# Primitive moments and traceless multipoles: comments in the margin

Using primitive second moments in place of the traceless quadrupole moment in the multipole expansion (2) below is wrong. The attempt below does so for a model of ethylene, repeats the step for the hexadecapole, and reaches a wrong potential.

## Conventions and model

**At the definitions.** Charges $q$ sit at positions $\mathbf r$, and sums include integrals over continuous charge. The indices $a,b,c,d$ run over the Cartesian axes and are summed when repeated; $x,y,z$ label fixed components. Write $\mathbf r^n$ for the tensor $r_ar_b\cdots$ with $n$ factors, $\nabla^n$ for $\partial_a\partial_b\cdots$, and a dot for contraction over all indices. The primitive moment and the multipole moment of rank $n$ are

$$M^{(n)}=\sum q\,\mathbf r^n,\qquad \xi^{(n)}=\frac{(-1)^n}{n!}\sum q\,r^{2n+1}\,\nabla^n\frac1r. \tag{1}$$

For $n=2,3,4$, $\xi^{(n)}$ is the quadrupole $\Theta$, the octopole $\Omega$ and the hexadecapole $\Phi$. Take a point $\mathbf R=R\,\mathbf u$ in vacuum, with $\mathbf u$ a unit vector and $R$ larger than every $r$. With $k=1/(4\pi\varepsilon_0)$, the potential there, derived below, is

$$V=k\sum_{n=0}^{\infty}\frac{\xi^{(n)}\cdot\mathbf u^n}{R^{n+1}}. \tag{2}$$

**At the word "ethylene".** All parameters of the model are assumed, and all results are the model's. The origin is the midpoint of the C=C bond. Carbon nuclei of charge $6e$ lie at $(\pm x_C,0,0)$ and protons at $(\pm x_H,\pm y_H,0)$, with $x_C$ = 0.65 Å, $x_H$ = 1.25 Å and $y_H$ = 0.9 Å.

Each nucleus is the centre of a thin, uniform spherical shell of $N$ electrons. Hydrogen has $N=1-f$ and shell radius $s_H$ = 0.65 Å; carbon has $N=6+2f$ and $s_C$ = 0.75 Å. With $f$ = 0.15, the net atomic charges $q_A$ are $+fe$ and $-2fe$, so the molecule is neutral. All its charge lies within 2.19 Å of the origin, and the potential is evaluated at $R$ = 8 Å.

**At the list of moments.** The three coordinate planes are mirror planes. A component therefore vanishes if $x$, $y$ or $z$ occurs in it an odd number of times, which removes all odd ranks. For the others we need averages over directions, fixed by isotropy and $u_au_a=1$:

$$\langle u_au_b\rangle=\tfrac13\delta_{ab},\qquad \langle u_au_bu_cu_d\rangle=\tfrac1{15}(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}). \tag{3}$$

Put a shell point at $(X,Y,Z)+s\,\mathbf u$, where $(X,Y,Z)$ is the position of atom $A$. Expanding and averaging gives

$$\begin{aligned}
M_{xx}&=\sum_A\left[q_AX^2-\tfrac13eNs^2\right],\\
M_{xxxx}&=\sum_A\left[q_AX^4-eN\left(2s^2X^2+\tfrac15s^4\right)\right],\\
M_{xxyy}&=\sum_A\left[q_AX^2Y^2-eN\left(\tfrac13s^2(X^2+Y^2)+\tfrac1{15}s^4\right)\right].
\end{aligned}\tag{4}$$

The remaining components follow by permuting the axes. Let the two resulting lists stand for a quantum chemistry output, headed "quadrupole" and "hexadecapole".

| Second moment | $xx$ | $yy$ | $zz$ |
|---|---|---|---|
| $M$ in e Å² | -2.157 | -2.355 | -2.841 |

| Fourth moment | $xxxx$ | $yyyy$ | $zzzz$ | $xxyy$ | $xxzz$ | $yyzz$ |
|---|---|---|---|---|---|---|
| $M$ in e Å⁴ | -10.039 | -2.852 | -0.919 | -1.681 | -2.053 | -0.694 |

## The wrong attempt

> **Line 1.** The charge and the odd moments vanish. Through rank 4, equation (2) gives $V=k(\Theta_{xx}/R^3+\Phi_{xxxx}/R^5)$ on the $x$ axis, and likewise on the other axes.
>
> **Line 2.** The output lists the quadrupole, so $\Theta_{ab}=M_{ab}$ and $\Theta_{xx}$ = -2.157 e Å². In the same way $\Phi_{abcd}=M_{abcd}$.
>
> **Line 3 (wrong answer).** The potential is -65.1 mV on the $x$ axis, -67.5 mV on the $y$ axis and -80.3 mV on the $z$ axis, negative in all three directions.

## The symptom

**At the three negative second moments.** Define the traces

$$T=M_{aa}=\sum q\,r^2,\qquad P_{ab}=M_{abcc},\qquad W=P_{aa}=\sum q\,r^4.$$

The lists give $T$ = -7.354 e Å² and $W$ = -22.67 e Å⁴. By (3), the potential of the attempt, averaged over a sphere of radius $R$, is

$$\langle V\rangle_{\rm wrong}=k\left(\frac{T}{3R^3}+\frac{W}{5R^5}\right).$$

Gauss's law turns this average into the enclosed charge:

$$Q_{\rm enclosed}=-\frac{R^2}{k}\frac{d\langle V\rangle_{\rm wrong}}{dR}=\frac{T}{R^2}+\frac{W}{R^4}.$$

At the chosen radius this is −0.120 e. The sphere encloses a neutral molecule, so the result must be zero at every radius outside the charge. A quoted quadrupole whose three diagonal components do not add to zero thus contradicts Gauss's law when used in (2).

**At the shell radii.** By the shell theorem, shrinking the shells onto their nuclei leaves the outside potential unchanged. Yet by (4) it moves $M_{xx}$ from -2.157 to +0.684 e Å². The supposed quadrupole changes sign while the potential it should describe stays the same.

## The faulty line

**At line 2.** Line 1 is correct, and line 3 is arithmetic. Line 2 equates the two different tensors of (1). The lists hold $M^{(n)}$, whereas (2) requires $\xi^{(n)}$. Two operations are missing: the removal of the traces and a multiplication by a factor that depends on the rank.

## The mended derivation

**At the starting point.** For $r<R$, Taylor expansion of Coulomb's law in $\mathbf r$ gives

$$V=k\sum\frac{q}{|\mathbf R-\mathbf r|}=k\sum_{n=0}^\infty\frac{(-1)^n}{n!}\,M^{(n)}\cdot\nabla^n\frac1R, \tag{5}$$

where the gradients act on $\mathbf R$. The primitive moments belong in this series. The tensor $\nabla^n(1/R)$ is symmetric because derivatives commute. It is traceless because contracting two indices produces $\nabla^2(1/R)=0$, with $\nabla^2$ here the Laplacian.

**At "the traceless part".** This phrase needs a proof that the part is unique. Call a symmetric tensor of rank $n\ge2$ a δ-tensor if it is the symmetrised product of $\delta_{ab}$ with a symmetric tensor $B$ of rank $n-2$. Its contraction with any symmetric tensor $S$ of rank $n$ equals $(\operatorname{tr}S)\cdot B$, where the trace is taken over one pair of indices.

This contraction vanishes for every $B$ if and only if $\operatorname{tr}S=0$. The traceless tensors are therefore the orthogonal complement of the δ-tensors. Each symmetric tensor splits uniquely into a traceless part, written $[S]_0$, and a δ-tensor.

**At "2n+1".** A component of a symmetric tensor is fixed by how many of its indices are $x$, $y$ and $z$. If $j$ of them are not $z$, there are $j+1$ ways to share these between $x$ and $y$. Summing over $j$ from 0 to $n$ gives $(n+1)(n+2)/2$ components.

The tensor $B$ accordingly has $n(n-1)/2$ components. Contracting its δ-tensor with $\mathbf r^n$ gives the polynomial $r^2\,(B\cdot\mathbf r^{n-2})$, which is nonzero whenever $B$ is nonzero. The δ-tensors thus span $n(n-1)/2$ dimensions, and their complement has

$$\frac{(n+1)(n+2)}2-\frac{n(n-1)}2=2n+1. \tag{6}$$

This leaves 5 of 6 components at rank 2, 7 of 10 at rank 3, and 9 of 15 at rank 4. Ranks 0 and 1 have no trace and obey the same count.

**At the factor $(2n-1)!!/n!$.** Differentiate $\mathbf r^n/r^{2n+1}$ once. Acting on the denominator appends a factor $-(2n+1)r_a/r^2$, and acting on the numerator produces a Kronecker delta. By induction, with $(-1)!!=1$,

$$\nabla^n\frac1r=(-1)^n(2n-1)!!\,\frac{\mathbf r^n}{r^{2n+1}}+\text{a δ-tensor}. \tag{7}$$

The left side is traceless, so by uniqueness it equals the traceless part of the first term on the right. Inserting this in (1) gives

$$\boxed{\;\xi^{(n)}=\frac{(2n-1)!!}{n!}\,\big[M^{(n)}\big]_0\;} \tag{8}$$

The factors for ranks 2, 3 and 4 are $3/2$, $5/2$ and $35/8$.

**At "the traces drop out".** Orthogonality is used twice. In (5), the δ-tensor contained in $M^{(n)}$ gives zero against the traceless gradient, so $M^{(n)}$ may be replaced by $[M^{(n)}]_0$. The δ-tensor in (7) then gives zero against $[M^{(n)}]_0$. Hence

$$\frac{(-1)^n}{n!}M^{(n)}\cdot\nabla^n\frac1R=\frac{(2n-1)!!}{n!}\,\frac{[M^{(n)}]_0\cdot\mathbf u^n}{R^{n+1}}=\frac{\xi^{(n)}\cdot\mathbf u^n}{R^{n+1}},$$

which proves (2). Conversely, the ranks are distinguished by their powers of $R$, and a symmetric tensor whose contraction with $\mathbf u^n$ vanishes in all directions is zero. The outside potential therefore determines all $2n+1$ components of $\xi^{(n)}$.

**At the explicit coefficients.** Equation (8) fixes the leading term, and the vanishing trace fixes the others. At rank 2, $\delta_{aa}=3$. At rank 3, contracting $b$ with $c$ in the round bracket below gives $5r_a$. Thus

$$\Theta_{ab}=\tfrac12\sum q\,(3r_ar_b-r^2\delta_{ab})=\tfrac12(3M_{ab}-T\delta_{ab}), \tag{9}$$

$$\Omega_{abc}=\tfrac12\sum q\left[5r_ar_br_c-r^2(r_a\delta_{bc}+r_b\delta_{ac}+r_c\delta_{ab})\right].$$

At rank 4 there are two δ-tensors to subtract or add:

$$\begin{aligned}
D_{abcd}&=r_ar_b\delta_{cd}+r_ar_c\delta_{bd}+r_ar_d\delta_{bc}+r_br_c\delta_{ad}+r_br_d\delta_{ac}+r_cr_d\delta_{ab},\\
E_{abcd}&=\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}.
\end{aligned}$$

Their traces are $D_{abcc}=7r_ar_b+r^2\delta_{ab}$ and $E_{abcc}=5\delta_{ab}$. The combination $35\,\mathbf r^4-\lambda r^2D+\mu r^4E$ is traceless when $35-7\lambda=0$ and $5\mu-\lambda=0$. So $\lambda=5$, $\mu=1$, and

$$\Phi_{abcd}=\tfrac18\sum q\left[35\,r_ar_br_cr_d-5r^2D_{abcd}+r^4E_{abcd}\right]. \tag{10}$$

**At the step from the lists to the hexadecapole.** In terms of primitive moments, (10) reads

$$\begin{aligned}
\Phi_{xxxx}&=\tfrac18\left(35M_{xxxx}-30P_{xx}+3W\right),\\
\Phi_{xxyy}&=\tfrac18\left(35M_{xxyy}-5P_{xx}-5P_{yy}+W\right),
\end{aligned}\tag{11}$$

with the other components obtained by permuting the axes. Here $P_{xx}=M_{xxxx}+M_{xxyy}+M_{xxzz}$ and $W=P_{xx}+P_{yy}+P_{zz}$, so each mixed moment enters $W$ twice.

The six components allowed by the mirror planes obey $\Phi_{xxxx}+\Phi_{xxyy}+\Phi_{xxzz}=0$ and its two permutations. Solving these gives $\Phi_{xxyy}=\tfrac12(\Phi_{zzzz}-\Phi_{xxxx}-\Phi_{yyyy})$ and its permutations. Of the nine components of a general hexadecapole, three remain independent for the model.

**At a repair that stops halfway.** Subtracting the trace without rescaling gives $M_{ab}-\tfrac13T\delta_{ab}=\tfrac23\Theta_{ab}$. At rank 4 it gives $\tfrac8{35}\Phi$. These tensors pass the trace test, but in (2) they yield $2/3$ and $8/35$ of the respective terms.

## The size of the error

**At the mended values.** Equations (9) and (11) convert the lists as follows. The error is the value quoted in line 2 minus the correct one, in e Å² for $\Theta$ and e Å⁴ for $\Phi$.

| Component | Quoted (wrong) | Correct | Error |
|---|---|---|---|
| $\Theta_{xx}$ | -2.157 | 0.441 | -2.598 |
| $\Theta_{yy}$ | -2.355 | 0.144 | -2.499 |
| $\Theta_{zz}$ | -2.841 | -0.585 | -2.256 |
| $\Phi_{xxxx}$ | -10.039 | -0.773 | -9.266 |
| $\Phi_{yyyy}$ | -2.852 | -1.375 | -1.477 |
| $\Phi_{zzzz}$ | -0.919 | 1.226 | -2.145 |
| $\Phi_{xxyy}$ | -1.681 | 1.687 | -3.368 |
| $\Phi_{xxzz}$ | -2.053 | -0.914 | -1.138 |
| $\Phi_{yyzz}$ | -0.694 | -0.312 | -0.382 |

The slip reverses the signs of $\Theta_{xx}$, $\Theta_{yy}$, $\Phi_{zzzz}$ and $\Phi_{xxyy}$. It multiplies $\Theta_{zz}$ by 4.86 and $\Phi_{xxxx}$ by 13.0. At each rank some signs are reversed and others kept, so no common scale factor can repair the list.

**At the shell radii again.** The outside potential is that of the six net charges, and it determines the multipoles. The radii must therefore cancel from (9) and (11), which reduce to

$$\begin{aligned}
\Theta_{xx}&=2fe\,(2x_H^2-y_H^2-2x_C^2),\\
\Theta_{zz}&=-2fe\,(x_H^2+y_H^2-x_C^2),\\
\Phi_{xxxx}&=4fe\left(x_H^4-3x_H^2y_H^2+\tfrac38y_H^4-x_C^4\right),\\
\Phi_{yyyy}&=4fe\left[y_H^4-3x_H^2y_H^2+\tfrac38(x_H^4-x_C^4)\right],\\
\Phi_{zzzz}&=\tfrac32fe\left[(x_H^2+y_H^2)^2-x_C^4\right].
\end{aligned}$$

**At line 3, redone.** The Coulomb sum $k\sum_Aq_A/|\mathbf R-\mathbf R_A|$ over the atomic positions $\mathbf R_A$ gives the model's potential without any expansion. At $R$ = 8 Å the values in mV are:

| Axis | Wrong attempt | Correct $\Theta$ | Correct $\Theta$ and $\Phi$ | Coulomb sum |
|---|---|---|---|---|
| $x$ | -65.09 | 12.40 | 12.06 | 12.04 |
| $y$ | -67.50 | 4.05 | 3.45 | 3.46 |
| $z$ | -80.31 | -16.45 | -15.91 | -15.93 |

The largest relative deviation from the Coulomb sum at these three points is 17% with the correct quadrupole, and falls to 0.34% when the correct hexadecapole is added. The wrong attempt has the wrong sign on both axes in the molecular plane, and on the perpendicular axis it gives 5.04 times the Coulomb sum.

Distance does not cure the wrong attempt: on the $x$ axis, the magnitude of its relative deviation from the Coulomb sum levels off at $|M_{xx}/\Theta_{xx}-1|$ = 5.89, because its leading term is already wrong. With the correct moments the deviation falls at large $R$, as $R^{-2}$ for $\Theta$ alone and as $R^{-4}$ when $\Phi$ is added. The model's charges, positions and shell radii are held fixed, and both axes of the plot are logarithmic.

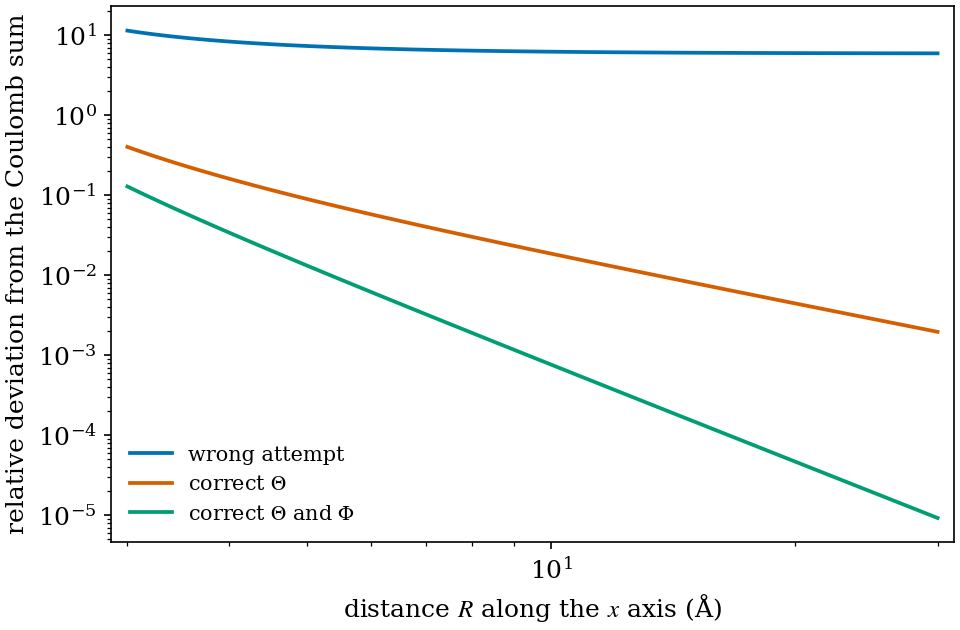

